For a strontium atom with eight electrons in twelve orbitals, the first-order vector $\Psi_1$ is computed with different classes of excited determinants uncoupled. The functional $F$ includes their coupling, $V_{SS}$; its minimum over all vectors, $E_{lin}$, is zero on the vertical axis. Here $\Psi_1$ is only multiplied by a common factor $s$.

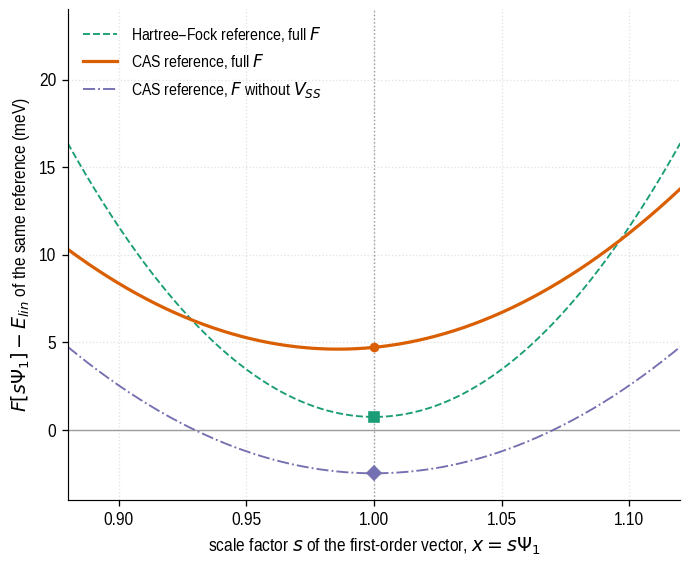

Which step can bring the orange dot down to zero while keeping the full $F$ and the CAS reference?

A. Choose the best common factor $s$.  
B. Change the amplitudes in $\Psi_1$ relative to one another.  
C. Shrink $\Psi_1$ by about 7%, to the crossing with the teal curve.  
D. Keep $\Psi_1$ and take the value at the purple diamond.

**Answer: B.** The orange minimum lies only about 0.1 meV below the dot; compare that with the dot's height above zero. Nearly all the remaining error is therefore in the vector's direction. Between $s=0.95$ and $1.02$, its length matters by less than 1 meV.

- **A** fails because even the best factor leaves almost the whole height.
- **C** raises the orange value. The crossing compares energies measured from two different references.
- **D** removes $V_{SS}$ from $F$, shifting the energy by about 7 meV without improving the vector.